# Planar etching in a stagnant bath: solution key

## Question

A flat porous oxide layer dissolves under concentrated hydrofluoric acid. The acid is stagnant and deep, and the surface reaction is instantaneous.

(a) Set up the equations for the acid concentration and the etched depth $s(t)$.

(b) Show that
$$s(t)=2\lambda\sqrt{Dt},\qquad \sqrt{\pi}\,\lambda\,e^{\lambda^2}\,[1+\operatorname{erf}\lambda]=\frac{c_b}{N},$$
and that $\lambda$ is fixed uniquely by $c_b/N$.

(c) Confirm the result by an etchant balance over the whole bath.

(d) Show that no other admissible solution exists.

(e) Find the time needed to etch through a model porous oxide layer.

## Premises and conventions

The $x$ axis points from the liquid into the solid, and the solid is at rest. At time $t=0$ the liquid fills $x<0$ and the solid fills $x>0$. Later the liquid fills $x<s(t)$, with $s(0)=0$.

1. All quantities depend on $x$ and $t$ alone. The liquid extends to $x\to-\infty$.
2. The dissolved acid is treated as one species with number concentration $c(x,t)$ and constant diffusion coefficient $D$. It is consumed at the front alone. Initially $c=c_b$ throughout the liquid.
3. The reaction is instantaneous, so $c=0$ at the front for $t>0$.
4. The pores are closed, empty and small compared with the lengths considered. The solid is therefore described by its bulk density $\rho_s$, which is mass divided by volume including pores. Liquid does not enter the solid ahead of the front.
5. All reaction products enter the liquid, whose mass density $\rho$ is constant. A volume of solid, pores included, produces an equal volume of liquid: $\rho_s=\rho$.
6. $N$ is the number of acid molecules consumed per unit volume of solid, pores included. It contains the stoichiometric factor of the reaction.

The diffusive flux is measured relative to the mass-average velocity $u$ of the liquid, and positive flux points toward the solid.

## (a) Equations of the problem

**The liquid does not flow.** In time $dt$ the front passes through a solid mass $\rho_s\dot s\,dt$ per unit area. This mass enters the liquid, whose mass flux relative to the front is $\rho(\dot s-u)$. Hence
$$\rho_s\dot s=\rho(\dot s-u)\quad\Longrightarrow\quad u(s,t)=\dot s\left(1-\frac{\rho_s}{\rho}\right)=0 .$$
Constant liquid density gives $\partial u/\partial x=0$ by mass conservation. The velocity is therefore zero throughout the liquid, and transport is by diffusion alone.

**Bulk equation.** Fick's law gives the flux $J=-D\,\partial c/\partial x$. Conservation of acid, $\partial c/\partial t=-\partial J/\partial x$, then yields
$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2},\qquad x<s(t). \tag{1}$$

**Conditions on the concentration.** Premises 1 to 3 give
$$c(x,0)=c_b\ (x<0),\qquad c\to c_b\ (x\to-\infty),\qquad c(s(t),t)=0. \tag{2}$$

**Front balance.** Acid reaches the moving front at the rate $J-c\,\dot s$ per unit area. The second term vanishes because $c=0$ there. The reaction consumes $N\dot s$ per unit area and time, so
$$N\dot s=-D\left.\frac{\partial c}{\partial x}\right|_{x=s(t)}. \tag{3}$$

## (b) Similarity solution

**Reduction to one variable.** The premises contain no fixed length. Try
$$c(x,t)=c_b f(\eta),\qquad \eta=\frac{x}{2\sqrt{Dt}} .$$
Since $\partial\eta/\partial t=-\eta/(2t)$ and $\partial\eta/\partial x=1/(2\sqrt{Dt})$,
$$\frac{\partial c}{\partial t}=-\frac{c_b\eta}{2t}f'(\eta),\qquad
D\frac{\partial^2c}{\partial x^2}=\frac{c_b}{4t}f''(\eta).$$
Equation (1) becomes
$$f''+2\eta f'=0 .$$
This is a first-order equation for $f'$, with solution $f'=Ae^{-\eta^2}$. With the convention $\operatorname{erf}\eta=(2/\sqrt\pi)\int_0^\eta e^{-y^2}dy$, a second integration gives
$$f(\eta)=B+\frac{\sqrt\pi}{2}A\operatorname{erf}\eta .$$

**Position of the front.** The function $f$ must change from 1 in the distant bath to 0 at the front, so $A\ne0$. It is then strictly monotonic and can vanish at one value of $\eta$ at most. Call this value $\lambda$. The condition $c(s,t)=0$ requires $s/(2\sqrt{Dt})=\lambda$ at every $t>0$, hence
$$s(t)=2\lambda\sqrt{Dt}. \tag{4}$$

**Constants.** Because $\operatorname{erf}(-\infty)=-1$, the two boundary conditions are
$$B-\frac{\sqrt\pi}{2}A=1,\qquad B+\frac{\sqrt\pi}{2}A\operatorname{erf}\lambda=0 .$$
Subtracting the first from the second gives
$$\frac{\sqrt\pi}{2}A=-\frac{1}{1+\operatorname{erf}\lambda},\qquad B=\frac{\operatorname{erf}\lambda}{1+\operatorname{erf}\lambda}.$$
The concentration is therefore
$$c(x,t)=c_b\,\frac{\operatorname{erf}\lambda-\operatorname{erf}\!\left(\dfrac{x}{2\sqrt{Dt}}\right)}{1+\operatorname{erf}\lambda}. \tag{5}$$
For fixed $x<0$ and $t\to0^+$, the argument of the second error function tends to $-\infty$ and $c\to c_b$. The initial condition is thus satisfied as well.

**Equation for $\lambda$.** Differentiating (5) at the front gives the arriving flux
$$-D\left.\frac{\partial c}{\partial x}\right|_{s}
=c_b\sqrt{\frac{D}{\pi t}}\;\frac{e^{-\lambda^2}}{1+\operatorname{erf}\lambda}.$$
From (4), $\dot s=\lambda\sqrt{D/t}$. Substitution in (3) gives
$$N\lambda\sqrt{\frac{D}{t}}
=c_b\sqrt{\frac{D}{\pi t}}\;\frac{e^{-\lambda^2}}{1+\operatorname{erf}\lambda}.$$
The factor $\sqrt{D/t}$ cancels, so a constant $\lambda$ satisfies the balance at every positive time:
$$\boxed{\;\sqrt\pi\,\lambda e^{\lambda^2}[1+\operatorname{erf}\lambda]=\frac{c_b}{N}\;} \tag{6}$$

**One root.** Let $F(\lambda)$ be the left side of (6). For $\lambda<0$, $F<0$, because $1+\operatorname{erf}\lambda>0$. A root for $c_b/N>0$ must therefore be positive. Differentiation gives
$$F'(\lambda)=\sqrt\pi\,e^{\lambda^2}(1+2\lambda^2)[1+\operatorname{erf}\lambda]+2\lambda,$$
which is positive for $\lambda\ge0$. Also $F(0)=0$, and $F(\lambda)\ge\sqrt\pi\,\lambda$ grows without bound. Each positive $c_b/N$ therefore gives one root, and $\lambda$ increases with $c_b/N$.

## (c) Balance over the whole bath

The acid consumed per unit area up to time $t$ is the initial content of the liquid minus its present content. Both contents are infinite, so the difference is formed before the limit of infinite depth is taken:
$$Q=\int_{-\infty}^{s}(c_b-c)\,dx-c_bs .$$
The last term removes the contribution $c_bs$ of the region $0<x<s$, which held no acid initially. With (5) and $x=2\eta\sqrt{Dt}$,
$$\frac{Q}{2c_b\sqrt{Dt}}
=\frac{1}{1+\operatorname{erf}\lambda}\int_{-\infty}^{\lambda}(1+\operatorname{erf}\eta)\,d\eta-\lambda .$$
Integration by parts gives
$$\int_{-\infty}^{\lambda}(1+\operatorname{erf}\eta)\,d\eta
=\lambda(1+\operatorname{erf}\lambda)+\frac{e^{-\lambda^2}}{\sqrt\pi},$$
because $\eta(1+\operatorname{erf}\eta)\to0$ as $\eta\to-\infty$. Hence
$$\frac{Q}{2c_b\sqrt{Dt}}=\frac{e^{-\lambda^2}}{\sqrt\pi(1+\operatorname{erf}\lambda)}=\frac{N\lambda}{c_b},$$
where the last equality is (6). It follows that $Q=2N\lambda\sqrt{Dt}=Ns$, the amount required to dissolve the depth $s$.

## (d) Uniqueness

Admissible solutions have $c>0$ in the liquid, a continuous front with $s(0)=0$, and fluxes whose time integrals converge at $t=0$. The difference of two solutions and its gradient must vanish as $x\to-\infty$ fast enough for the integrals below to converge and their boundary terms to vanish. Solution (5) has $c>0$ for $x<s$ because the error function is increasing.

Set $c=0$ in the solid and define
$$E=\begin{cases}c,&x<s(t),\\-N,&x>s(t).\end{cases}$$
For an interval $a<x<b$ containing the front, (1), $c(s,t)=0$ and (3) give
$$\frac{d}{dt}\int_a^bE\,dx
=D\left.\frac{\partial c}{\partial x}\right|_{s}-D\left.\frac{\partial c}{\partial x}\right|_{a}+N\dot s
=-D\left.\frac{\partial c}{\partial x}\right|_{a}.$$
Since the gradient at $b$ in the solid is zero, the content of $E$ changes through the end points alone. The same statement holds for intervals without a front.

Take two admissible solutions with the same initial data. Let $w=c_1-c_2$ and $W(x,t)=\int_0^t w(x,t')\,dt'$. Integrating the two balances over time and subtracting them gives, since the intervals are arbitrary,
$$E_1-E_2=D\frac{\partial^2W}{\partial x^2}.$$
Multiply by $w=\partial W/\partial t$ and integrate by parts over $x$:
$$\int(E_1-E_2)(c_1-c_2)\,dx=-\frac D2\frac{d}{dt}\int\left(\frac{\partial W}{\partial x}\right)^2dx .$$
The integrand on the left is never negative:

- where both solutions have liquid, it is $(c_1-c_2)^2$;
- where both have solid, it is zero;
- where one has liquid of concentration $c$ and the other has solid, it is $(c+N)c$.

The integral of $(\partial W/\partial x)^2$ starts at zero and cannot increase, so it remains zero. Then $W$ does not depend on $x$, and its vanishing in the distant bath gives $W=0$. Hence $c_1=c_2$. The fronts coincide too, since each bounds the region of positive concentration. Equations (4) to (6) are therefore the one admissible solution.

## (e) Illustration: porous oxide under concentrated HF

**Model data.** The bath contains a mass fraction of 49 % HF, and the layer thickness is 20 µm. The model takes the overall reaction to be
$$\mathrm{SiO_2+6\,HF\rightarrow H_2SiF_6+2\,H_2O}.$$
Six HF molecules are thus consumed per $\mathrm{SiO_2}$ unit. The molecular masses are 20.006 amu for HF and 60.083 amu for $\mathrm{SiO_2}$.

The assumed parameters are a diffusion coefficient $D$ of 1.0 × 10⁻⁵ cm²/s, a liquid density $\rho$ of 1.15 g/cm³ and a density of the solid skeleton between the pores of 2.2 g/cm³. Premise 5 sets the bulk density of the oxide equal to $\rho$. The pore fraction must then be
$$\phi=1-\frac{\rho}{\rho_{\text{skeleton}}},$$
which is 0.477.

**Concentration ratio.** For HF mass fraction $w_{\mathrm{HF}}$,
$$c_b=\frac{w_{\mathrm{HF}}\,\rho}{m_{\mathrm{HF}}},\qquad N=\frac{6\rho}{m_{\mathrm{SiO_2}}},\qquad
\frac{c_b}{N}=\frac{w_{\mathrm{HF}}\,m_{\mathrm{SiO_2}}}{6\,m_{\mathrm{HF}}}.$$
The common density cancels from the ratio. The values are:

| Quantity | Value |
|---|---|
| $c_b$ | 1.70 × 10²² cm⁻³ |
| $N$ | 6.92 × 10²² cm⁻³ |
| $c_b/N$ | 0.245 |
| $\lambda$ from (6) | 0.120 |

**Time to etch through the layer.** Setting $s=d$ in (4) gives
$$t_d=\frac{d^2}{4\lambda^2D}.$$
For the model layer, $t_d$ is 6.92 s. The rate at that moment is $\dot s=d/(2t_d)$, or 1.44 µm/s.

**Extent of the depleted liquid.** By (5), the relative deficit at a distance $\ell$ above the original surface is
$$\frac{c_b-c(-\ell,t)}{c_b}=\frac{\operatorname{erfc}\!\left(\ell/(2\sqrt{Dt})\right)}{1+\operatorname{erf}\lambda},\qquad \operatorname{erfc}=1-\operatorname{erf}.$$
At $t=t_d$ it equals 1/100 at $\ell$ = 298 µm.

**Effect of the moving front.** Suppose the concentration were calculated with the absorbing surface held at $x=0$. Its flux would be $c_b\sqrt{D/(\pi t)}$. Integration over time and division by $N$ would give the depth $2\lambda_0\sqrt{Dt}$ with $\lambda_0=c_b/(\sqrt\pi N)$. Equation (6) shows that
$$\frac{\lambda_0}{\lambda}=e^{\lambda^2}[1+\operatorname{erf}\lambda]>1 .$$
The fixed-surface calculation therefore predicts too short a time: 5.22 s instead of 6.92 s for this model.

Holding the absorbing surface at $x=0$ replaces $\lambda$ from (6) by $\lambda_0$, and the figure shows both as functions of $c_b/N$, the only parameter on which they depend. The curves merge at small $c_b/N$ and separate as the ratio grows. At the model value $c_b/N$ = 0.245, marked by the vertical line, $\lambda_0$ is 0.138 while $\lambda$ is 0.120.

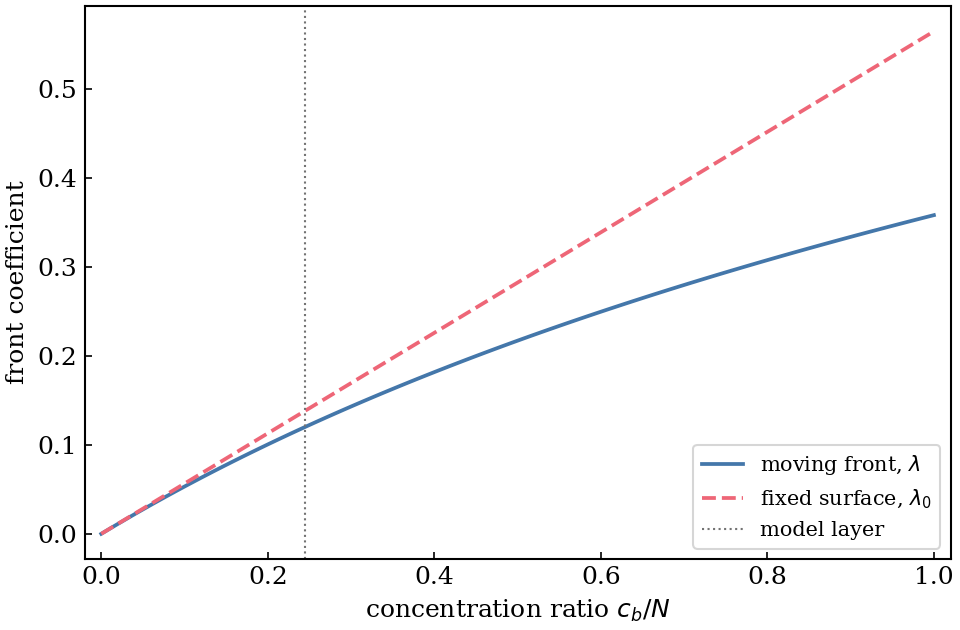

**Answer to (e):** under the stated premises and assumed parameters, the model layer is etched through in 6.92 s.